# Critical area of an isolated via: how the largest defect enters

**Premises.** I take a via with a square opening of side $a$, alone in an unbounded plane. A defect is an opaque square of side $x$ whose edges run parallel to those of the via. It blocks the via when it covers the whole opening; a partly covered via counts as good. Defect centres form a uniform Poisson field, and sizes are independent of positions.

The number of defects per unit area with side between $x$ and $x+dx$ is $D_0\,s(x)\,dx$, where

$$
s(x)=\begin{cases} x/x_0^2, & 0<x<x_0,\\ x_0^2/x^3, & x_0\le x\le X,\\ 0, & x>X.\end{cases}
$$

Here $x_0$ is the side at which $s$ peaks and $X$ is the largest side. I take $x_0\le a\le X$, and I do not rescale $s$ after cutting it at $X$. With $A_c(x)$ the area in which the centre of a blocking defect of side $x$ can lie, the average critical area is

$$
\bar A=\int_0^X A_c(x)\,s(x)\,dx ,
$$

so $D_0\bar A$ is the mean number of defects that block the via.

## Problem 1: What does $D_0$ count?

Find the total defect density $D$ in terms of $D_0$, $x_0$ and $X$.

**Solution.** I integrate the two branches separately:

$$
\int_0^{x_0}\frac{x}{x_0^2}\,dx=\frac12,\qquad
\int_{x_0}^{X}\frac{x_0^2}{x^3}\,dx=\frac12-\frac{x_0^2}{2X^2}.
$$

Their sum gives

$$
D=D_0\left(1-\frac{x_0^2}{2X^2}\right).
$$

Thus $D_0$ is the total density that the distribution would have with its tail extended to infinity. If I start from a counted density $D$, I divide it by the bracket to obtain $D_0$. The total stays finite as $X\to\infty$.

## Problem 2: Where must a defect of given side land?

Find $A_c(x)$.

**Solution.** I put the via's centre at the origin and the defect's centre at $(u,v)$. Along the first axis the defect spans $[u-x/2,\,u+x/2]$. It covers $[-a/2,\,a/2]$ when

$$
u-\frac x2\le-\frac a2\quad\text{and}\quad u+\frac x2\ge\frac a2,
$$

which together mean $|u|\le (x-a)/2$. The second axis gives the same condition for $v$. For $x\ge a$ the permitted centres fill a square of side $x-a$, and for $x<a$ there are none:

$$
A_c(x)=\begin{cases}(x-a)^2,& x\ge a,\\ 0,& x<a.\end{cases}
$$

Since $x_0\le a$, the rising branch of $s$ contributes nothing to $\bar A$.

## Problem 3: Average over the sizes

Evaluate $\bar A$ for a largest side $X$.

**Solution.** The integral starts at $a$, where blocking becomes possible. I expand the square before integrating:

$$
\bar A=x_0^2\int_a^X\frac{(x-a)^2}{x^3}\,dx
=x_0^2\int_a^X\left(\frac1x-\frac{2a}{x^2}+\frac{a^2}{x^3}\right)dx .
$$

The three terms give, in order,

$$
\ln\frac Xa,\qquad -2+\frac{2a}{X},\qquad \frac12-\frac{a^2}{2X^2}.
$$

Hence

$$
\boxed{\;\bar A=x_0^2\left[\ln\frac Xa-\frac32+\frac{2a}{X}-\frac{a^2}{2X^2}\right]\;}
$$

At $X=a$ the bracket is $0-\tfrac32+2-\tfrac12=0$, as it must be when the largest defect just fits the opening.

For later use I write the bracket as $g(X/a)$, with

$$
g(r)=\ln r-\frac32+\frac2r-\frac1{2r^2}.
$$

## Problem 4: The same area, sorted by position

Derive $\bar A$ again by asking how likely a defect centred at a given offset is to block the via. Identify the origin of the logarithm.

**Solution.** Let $t=\max(|u|,|v|)$. By Problem 2, a defect at this offset blocks the via when $x\ge a+2t$. The integral of $s$ over the blocking sizes is

$$
K(t)=\int_{a+2t}^{X}\frac{x_0^2}{x^3}\,dx
=\frac{x_0^2}{2}\left[\frac1{(a+2t)^2}-\frac1{X^2}\right],
\qquad 0\le t\le\frac{X-a}{2}.
$$

Points with offset up to $t$ fill a square of area $4t^2$, so the frame between $t$ and $t+dt$ has area $8t\,dt$. Therefore

$$
\bar A=\int_0^{(X-a)/2}8t\,K(t)\,dt
=x_0^2\int_0^{(X-a)/2}4t\left[\frac1{(a+2t)^2}-\frac1{X^2}\right]dt .
$$

In the first part I substitute $w=a+2t$:

$$
\int_a^X\frac{w-a}{w^2}\,dw=\ln\frac Xa-1+\frac aX .
$$

The second part is

$$
\frac{(X-a)^2}{2X^2}=\frac12-\frac aX+\frac{a^2}{2X^2}.
$$

Their difference is the bracket of Problem 3.

This route shows where the logarithm comes from. For $a\ll t\ll X$, $K(t)$ tends to $x_0^2/(8t^2)$, while the area of the frame grows as $8t\,dt$. The product is $x_0^2\,dt/t$, so equal ratios of distance contribute equal amounts of critical area.

## Problem 5: Can the largest size be dropped?

Find how $\bar A$ changes with $X$, and decide whether it has a finite limit as $X\to\infty$ at fixed $a$ and $x_0$.

**Solution.** Differentiating with respect to the upper limit of Problem 3 gives

$$
\frac{d\bar A}{dX}=x_0^2\frac{(X-a)^2}{X^3},
\qquad
X\frac{d\bar A}{dX}=x_0^2\left(1-\frac aX\right)^2 .
$$

So $\bar A$ rises with $X$ for every $X>a$. To settle the limit, I combine the two inverse-power terms:

$$
\frac{2a}{X}-\frac{a^2}{2X^2}=\frac{a}{2X}\left(4-\frac aX\right)>0 .
$$

This gives the lower bound

$$
\bar A>x_0^2\left(\ln\frac Xa-\frac32\right),
$$

whose right-hand side grows without bound. The average critical area therefore has no finite value without a largest defect size, although Problem 1 gives a finite defect density.

$X/a$ runs along a logarithmic axis in the plot of $\bar A/x_0^2$ and its lower bound, with $a$ and $x_0$ held fixed. The critical area starts from zero at $X=a$ and approaches the bound from above. The bound is a straight line on this axis, and the critical area keeps rising with it instead of levelling off.

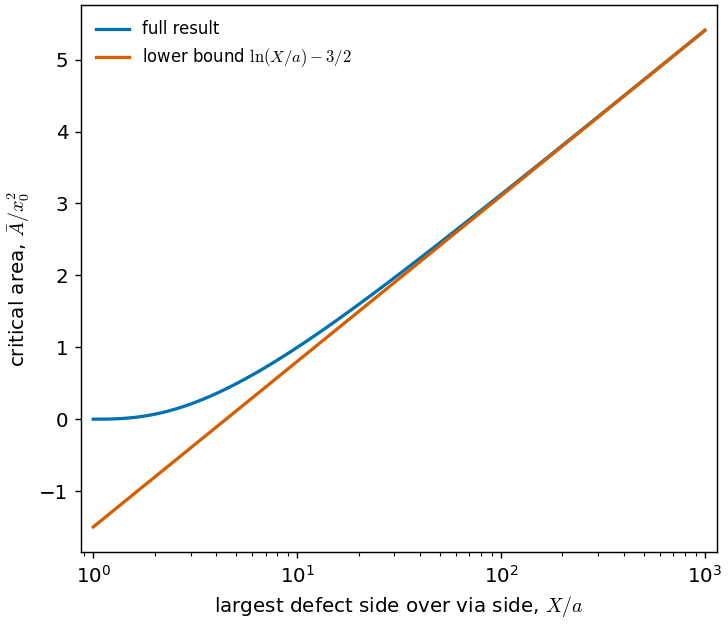

Multiplying the cut-off by $k>1$ adds

$$
\bar A(kX)-\bar A(X)=x_0^2\left[\ln k-\frac{2a}{X}\left(1-\frac1k\right)+\frac{a^2}{2X^2}\left(1-\frac1{k^2}\right)\right],
$$

which tends to $x_0^2\ln k$ for $X\gg a$.

The divergence has a direct meaning for yield. In the Poisson field, the via stays open with probability $e^{-D_0\bar A}$. At any fixed $D_0>0$ this probability tends to zero as $X\to\infty$. I must therefore state $X$ together with $D_0$ and $x_0$ whenever I quote a via yield from this model.

## Problem 6: A copper via and its largest particle

A copper via has side 50 nm, and the largest particle has side 5 µm. Treat the particles as the aligned squares of the premises. Find:

1. the critical area;
2. its sensitivity to the cut-off;
3. the particle side below which half the critical area arises;
4. the chip loss for a sparse array of such vias.

For the model I use an assumed peak side $x_0=$ 20 nm and an assumed density $D_0=$ 0.5 cm⁻². The assumed chip has an area of 1 cm², with vias on a square grid whose axes run parallel to the via edges, of assumed pitch 5 µm.

**Solution, part 1.** The copper via enters through its side $a$ alone. The ratio $X/a$ is 100, and the terms of the bracket are:

| Term | Value |
|---|---:|
| $\ln(X/a)$ | 4.60517 |
| $-3/2$ | -1.50000 |
| $2a/X$ | 0.02000 |
| $-a^2/(2X^2)$ | -0.00005 |
| Sum, $g(X/a)$ | 3.12512 |

So $\bar A/x_0^2=$ 3.13, a ratio that does not depend on the assumed $x_0$. With that $x_0$, the model gives $\bar A=$ 1250 nm².

The assumed $x_0$ is smaller than $a$, as the derivation requires. By Problem 1, the total density lies below $D_0$ by a fraction of 8.00 × 10⁻⁶.

**Solution, part 2.** Dividing the logarithmic derivative of Problem 5 by $\bar A$ gives

$$
\frac{d\ln\bar A}{d\ln X}=\frac{(1-a/X)^2}{g(X/a)} ,
$$

which equals 0.314 here. To first order, a one percent change in the largest side changes the critical area by 0.314 percent. For a doubled cut-off I use the full formula: $\bar A$ rises by 21.9 percent at fixed $D_0$ and $x_0$.

**Solution, part 3.** Particles with sides up to $y$ contribute $x_0^2\,g(y/a)$. I therefore solve

$$
g(y/a)=\tfrac12\,g(X/a).
$$

Since $g$ increases for $r>1$, there is one root, at $y=$ 965 nm. The share of all particles larger than this is

$$
\frac{\dfrac{x_0^2}{2}\left(\dfrac1{y^2}-\dfrac1{X^2}\right)}{1-\dfrac{x_0^2}{2X^2}} ,
$$

or 0.0207 percent in the model. This small share of the particles supplies half the critical area.

**Solution, part 4.** A particle that blocks two vias must cover both openings, so its side must be at least the pitch plus $a$. That length exceeds $X$, and each particle can block at most one via. The critical areas of the vias therefore add without double counting.

The chip holds $N=$ 4.00 × 10⁶ vias. The number of blocking particles is Poisson distributed with mean

$$
\lambda=N D_0\bar A ,
$$

which is 2.50 × 10⁻⁵. A chip is lost when at least one via is blocked, with probability $1-e^{-\lambda}$. This gives 25.0 lost chips per million in the model.

For this via and largest particle, the final result is

$$
\bar A=x_0^2\,g(X/a),
$$

with $g(X/a)=$ 3.13. The cut-off is part of the answer: removing it at fixed $D_0$ and $x_0$ makes $\bar A$ diverge.